\section*{Output charge of a multiplication register with Poisson input}

A charge packet from a pixel passes through a multiplication register of $N$ stages, described by the following model. In each stage every electron is passed on and, with probability $p>0$, frees one further electron, which takes part from the next stage on. These events are independent, no electron is lost, and an empty packet stays empty. The output is read without added noise.

Charges are counted in electrons: $n$ is the input, $k$ the output, and $x$ the output treated as a continuous variable. Angle brackets denote averages. The generating function of a count $k$ is $G(s)=\langle s^k\rangle$ with $0\le s\le1$. Its coefficient of $s^k$ is the probability of $k$, and the generating functions of independent counts multiply when the counts are added.

\subsection*{Problem 1. Gain and spread for one electron}

One electron enters the register. Find the mean output $g$, called the gain, and the variance $v$.

\textbf{Solution.} If the packet holds $k_j$ electrons after stage $j$, the number freed in the next stage is binomial, with mean $pk_j$ and variance $p(1-p)k_j$. Let $m_j$ and $v_j$ be the mean and variance of $k_j$. The laws of total expectation and total variance give
\begin{equation}
m_{j+1}=(1+p)m_j,\qquad v_{j+1}=(1+p)^2v_j+p(1-p)m_j,
\end{equation}
with $m_0=1$ and $v_0=0$.

\begin{quote}
\textbf{Predict.} Does a large gain suffice to fix the relative width $\sqrt v/g$? Try $p=1$ before reading on.
\end{quote}

The trial form $v_j=c\,m_j(m_j-1)$ meets the initial condition. It satisfies the recursion if $c(1+p)^2-p(1-p)=c(1+p)$, that is, if $c=(1-p)/(1+p)$. After $N$ stages,
\begin{equation}\label{eq:gain}
g=(1+p)^N,\qquad v=\frac{1-p}{1+p}\,g(g-1).
\end{equation}
For $p=1$ the packet doubles in every stage and $v=0$, however large the gain. For small $p$ and large $g$ the relative width approaches 1. A large gain therefore does not fix the shape of the distribution: a premise on $p$ is needed as well.

\subsection*{Problem 2. Many weak stages}

Put $p=a/N$ and let $N\to\infty$ at fixed $a$, so that $g\to e^a$. Find the output distribution for one input electron.

\textbf{Solution.} Let $G_j(s)$ be the generating function after $j$ stages. The first stage of a register with $j+1$ stages leaves one electron with probability $1-p$ and two with probability $p$. Each of them crosses the remaining $j$ stages independently, so
\begin{equation}
G_{j+1}=(1-p)G_j+pG_j^2,\qquad G_0=s.
\end{equation}
With $u=jp$, this is Euler's method with step $p$ for the equation
\begin{equation}
\frac{dG}{du}=G(G-1),\qquad G|_{u=0}=s.
\end{equation}
The right side is smooth and $G$ stays between 0 and 1, so the method converges as $p\to0$.

\begin{quote}
\textbf{Predict.} Which function of $G$ grows exponentially with $u$? Will the most probable output lie near $g$?
\end{quote}

The quantity $1/G-1$ equals its own derivative with respect to $u$. At the end of the register, where $e^u=g$, it has grown to $g(1/s-1)$. Hence
\begin{equation}\label{eq:gen}
G(s)=\frac{s}{g-(g-1)s}=\frac{s/g}{1-rs},\qquad r=1-\frac1g .
\end{equation}
Expansion as a geometric series gives
\begin{equation}
P(k\,|\,1)=\frac{r^{k-1}}{g},\qquad k=1,2,\dots
\end{equation}
The probabilities fall with $k$, so the most probable output is one electron, although the mean is $g$. The variance is $g(g-1)$, in agreement with \eqref{eq:gain} for $p\to0$.

\subsection*{Problem 3. Several electrons at high gain}

Find the output distribution for $n\ge1$ input electrons, and its limit for $g\to\infty$ at fixed $n$ and fixed $y=k/g>0$.

\textbf{Solution.} The $n$ cascades are independent, so their sum has the generating function $(s/g)^n(1-rs)^{-n}$, the $n$th power of \eqref{eq:gen}. The binomial series yields the negative binomial distribution
\begin{equation}\label{eq:nb}
P(k\,|\,n)=\binom{k-1}{n-1}\frac{r^{k-n}}{g^n},\qquad k\ge n.
\end{equation}

\begin{quote}
\textbf{Predict.} What power of $y$ does the binomial coefficient supply, and what becomes of $r^{k-n}$?
\end{quote}

Written out, with an empty product equal to 1 for $n=1$,
\begin{equation}
gP(k\,|\,n)=\frac{1}{(n-1)!}\left(1-\frac1g\right)^{gy-n}\prod_{i=1}^{n-1}\left(y-\frac ig\right).
\end{equation}
Each of the $n-1$ factors in the product tends to $y$, and the power of $1-1/g$ tends to $e^{-y}$. Neighbouring values of $y$ are $1/g$ apart, so the limit of $gP$ is the probability density of $y$. In terms of $x=gy$ it is the Erlang density
\begin{equation}\label{eq:erlang}
f_n(x)=\frac{x^{n-1}e^{-x/g}}{g^n\,(n-1)!},\qquad x>0.
\end{equation}
This form rests on two limits, taken in turn: many weak stages, then high gain.

\subsection*{Problem 4. Poisson input}

Let the input be Poisson distributed with mean $L>0$, independently of the multiplication, so that $n$ has the probability $w_n=e^{-L}L^n/n!$. Find the output distribution $W(x)$ in the limits of Problem 3.

\textbf{Solution.} By the law of total probability, $W$ is the sum of the distributions for fixed $n$, weighted with $w_n$.

\begin{quote}
\textbf{Predict.} One value of $n$ is not covered by \eqref{eq:erlang}. What does it contribute?
\end{quote}

An empty packet gives zero output, so $n=0$ contributes $e^{-L}\delta(x)$. By convention the whole weight of $\delta(x)$ belongs to the range $x\ge0$. With $m=n-1$ the other terms add up to
\begin{equation}\label{eq:f}
f(x)=\sum_{n=1}^{\infty}w_nf_n(x)=\frac Lg\,e^{-L-x/g}\,h\!\left(\frac{Lx}{g}\right),
\qquad h(z)=\sum_{m=0}^{\infty}\frac{z^m}{m!\,(m+1)!}.
\end{equation}
The modified Bessel functions of the first kind, of integer order $\nu\ge0$, have the series
\begin{equation}\label{eq:bessel}
I_\nu(2\sqrt z)=z^{\nu/2}\sum_{m=0}^{\infty}\frac{z^m}{m!\,(m+\nu)!}.
\end{equation}
Thus $h(z)=I_1(2\sqrt z)/\sqrt z$, and the output distribution is
\begin{equation}\label{eq:W}
\boxed{\,W(x)=e^{-L}\delta(x)+e^{-L-x/g}\sqrt{\frac{L}{gx}}\;I_1\!\left(2\sqrt{\frac{Lx}{g}}\right)}
\end{equation}
Since $h(0)=1$, the continuous part has the finite limit $Le^{-L}/g$ as $x\to0$.

\subsection*{Problem 5. The shape of the continuous part}

For which $L$ does $f(x)$ have a peak at positive $x$? What is the probability that a given output $x>0$ came from a single electron?

\textbf{Solution.} In \eqref{eq:f} the falling exponential competes with the rising function $h$.

\begin{quote}
\textbf{Predict.} For a weak input, is there a one-electron peak near $x=g$?
\end{quote}

Differentiating the series gives $h'(z)=\sum_{m\ge0}z^m/[m!\,(m+2)!]$. Each term is the corresponding term of $h$ divided by $m+2$. Therefore $h'/h$ equals $1/2$ at $z=0$ and is smaller for $z>0$, and
\begin{equation}
g\,\frac{d\ln f}{dx}=-1+L\,\frac{h'(Lx/g)}{h(Lx/g)}\le\frac L2-1 .
\end{equation}
For $L\le2$ the density falls for all $x>0$ and has no such peak. For $L>2$ it rises at first and, being a density that decays at large $x$, passes through a maximum.

The scaled density $g\,f(x)$ is plotted against $x/g$ for mean inputs of $L=1$, 2, 3 and 5 electrons; in these variables it does not depend on the gain. Each curve starts at $Le^{-L}$ and has the total area $1-e^{-L}$, since the delta function of the empty packets is left out. The curve for $L=1$ falls from the start, the one for $L=2$ begins with a horizontal tangent, and those for $L=3$ and $L=5$ have a peak that moves to larger outputs as $L$ grows.

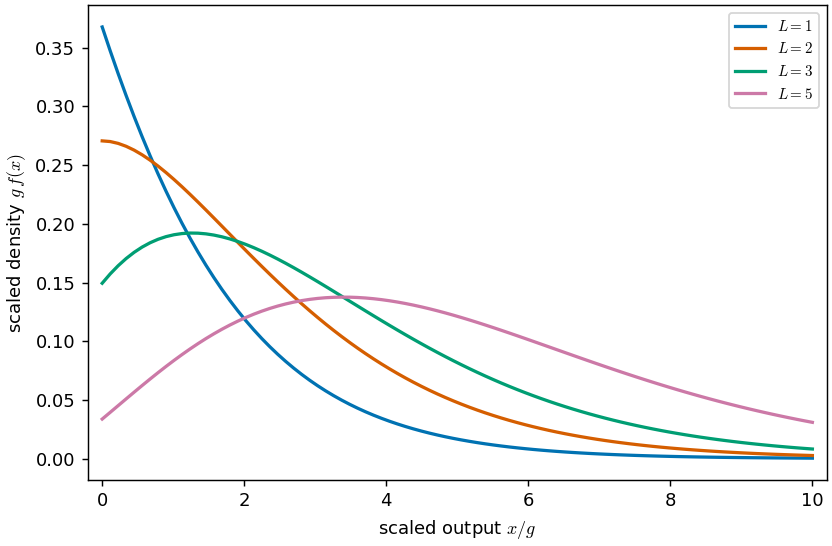

By Bayes' theorem, the probability that the input was one electron is the share of the term $n=1$ in \eqref{eq:f}:
\begin{equation}\label{eq:post}
\Pr(n=1\,|\,x)=\frac{w_1f_1(x)}{f(x)}=\frac{1}{h(Lx/g)}.
\end{equation}

\subsection*{Problem 6. Mean, variance and excess noise}

Check that $W$ is normalised and find its mean and variance. Then find the excess noise factor $F^2$, defined as the output variance divided by $g^2L$.

\textbf{Solution.} For $\lambda\ge0$ the Laplace transform of \eqref{eq:erlang} is $(1+\lambda g)^{-n}$. This expression also covers $n=0$, and the Poisson sum is an exponential series:
\begin{equation}
\langle e^{-\lambda x}\rangle=\sum_{n=0}^{\infty}\frac{w_n}{(1+\lambda g)^n}
=\exp\!\left(-\frac{L\lambda g}{1+\lambda g}\right).
\end{equation}
At $\lambda=0$ it equals 1, which proves the normalisation.

\begin{quote}
\textbf{Predict.} Multiplying every electron by the same number $g$ would give the variance $g^2L$. How much does the random gain add?
\end{quote}

The logarithm of the transform is $-Lg\lambda+Lg^2\lambda^2-\cdots$. Comparison with the cumulant expansion $-\langle x\rangle\lambda+\frac12\mathrm{Var}(x)\lambda^2-\cdots$ gives
\begin{equation}\label{eq:mom}
\langle x\rangle=Lg,\qquad \mathrm{Var}(x)=2Lg^2,\qquad F^2=2.
\end{equation}
The random gain doubles the variance. If $L$ is estimated by averaging $x/g$ over $M$ independent readouts, the estimate has the variance $F^2L/M$.

For finite $N$ and $g$, the law of total variance gives $\mathrm{Var}(k)=g^2L+vL$. With \eqref{eq:gain}, the factor before either limit is taken is
\begin{equation}\label{eq:FN}
F_N^2=1+\frac{1-p}{1+p}\left(1-\frac1g\right).
\end{equation}

\subsection*{Problem 7. Counting with a threshold}

A readout is now scored as one count if $x>T$, where $T>0$, and as none otherwise. Find the count probability $Q$. For known $g$, compare the estimate of $L$ from counting with the estimate from averaging.

\textbf{Solution.} Put $t=T/g$. Repeated integration by parts gives the probability that $n\ge1$ electrons produce a count,
\begin{equation}
S_n=\int_T^\infty f_n(x)\,dx=\frac{\Gamma(n,t)}{(n-1)!}=e^{-t}\sum_{i=0}^{n-1}\frac{t^i}{i!},
\end{equation}
where $\Gamma(n,t)$ is the upper incomplete gamma function. With $S_0=0$,
\begin{equation}\label{eq:Q}
Q=\sum_{n=1}^{\infty}w_nS_n .
\end{equation}
Now use $dw_n/dL=w_{n-1}-w_n$ and $S_{n+1}-S_n=e^{-t}t^n/n!$. Shifting the index and applying \eqref{eq:bessel} gives
\begin{equation}\label{eq:dQ}
Q'=\frac{dQ}{dL}=\sum_{n=0}^{\infty}w_n(S_{n+1}-S_n)=e^{-L-t}I_0\!\left(2\sqrt{Lt}\right).
\end{equation}
This is positive, so the observed fraction of counts can be inverted to estimate $L$.

\begin{quote}
\textbf{Predict.} Counting discards the random size of each pulse but misses the pulses below $T$. For a weak input, at what threshold do the two effects balance?
\end{quote}

The fraction of counts in $M$ independent readouts has the variance $Q(1-Q)/M$. For large $M$, linear error propagation gives the estimate of $L$ the variance $F_c^2L/M$, with
\begin{equation}\label{eq:Fc}
F_c^2=\frac{Q(1-Q)}{L\,Q'^{\,2}}.
\end{equation}
As $L\to0$ at fixed $t$, both $Q/L$ and $Q'$ tend to $e^{-t}$, so $F_c^2\to e^t$. In this limit counting has a smaller variance than averaging when $e^t<2$, that is, when $T<g\ln2$.

\subsection*{Problem 8. A weak input at high gain}

Take a mean input of $L=0.05$ electron and a gain of $g=1000$.
(a) Find the probability of zero output, the mean and standard deviation of the output, and the mean of the nonzero outputs.
(b) Tabulate the continuous part and the single-electron probability.
(c) Check the limit of high gain at $k=g$, and check $F^2$ against a model register with an assumed $N=600$ stages.
(d) Compare counting with averaging for an assumed threshold of $T=100$ electrons.

\textbf{Solution.}

\begin{quote}
\textbf{Predict.} Is the mean output a typical output? Does an output of $2g$ point to two input electrons?
\end{quote}

(a) The delta function in \eqref{eq:W} carries $e^{-L}$, or 95.1\,\% of all readouts. By \eqref{eq:mom} the mean output is 50 electrons and the standard deviation is 316 electrons. The mean is thus a mixture of many zeros with 4.88\,\% of nonzero outputs, whose own mean is $Lg/(1-e^{-L})=1025$ electrons.

(b) Since $L<2$, the continuous part falls monotonically. Equations \eqref{eq:f} and \eqref{eq:post} give:
\begin{center}
\begin{tabular}{ccc}
\hline
$x/g$ & $g\,f(x)$ & $\Pr(n=1\,|\,x)$ \\
\hline
$\to0$ & 0.04756 & 1 \\
1 & 0.01794 & 0.975 \\
2 & 0.00676 & 0.952 \\
3 & 0.00255 & 0.929 \\
\hline
\end{tabular}
\end{center}
Even outputs of $2g$ and $3g$ are more likely to come from one electron than from several.

(c) At $k=g$, the discrete distribution \eqref{eq:nb} summed with the weights $w_n$ gives $gP=0.017947$, against $gf(g)=0.017938$ from \eqref{eq:W}. The relative difference at this point is 0.05\,\%. For the model register, \eqref{eq:gain} requires $p=g^{1/N}-1=0.0116$. Equation \eqref{eq:FN} then gives $F_N^2=1.976$, against the limiting value 2.

(d) The assumed threshold corresponds to $t=0.1$. Equation \eqref{eq:Q} gives $Q=0.0442$, so 90.7\,\% of the nonempty packets are counted. Equations \eqref{eq:dQ} and \eqref{eq:Fc} give $Q'=0.865$ and $F_c^2=1.13$, which is below the value $F^2=2$ for averaging. In this model, averaging the output charge needs $2/F_c^2=1.77$ times as many readouts as counting to estimate $L$ with the same variance.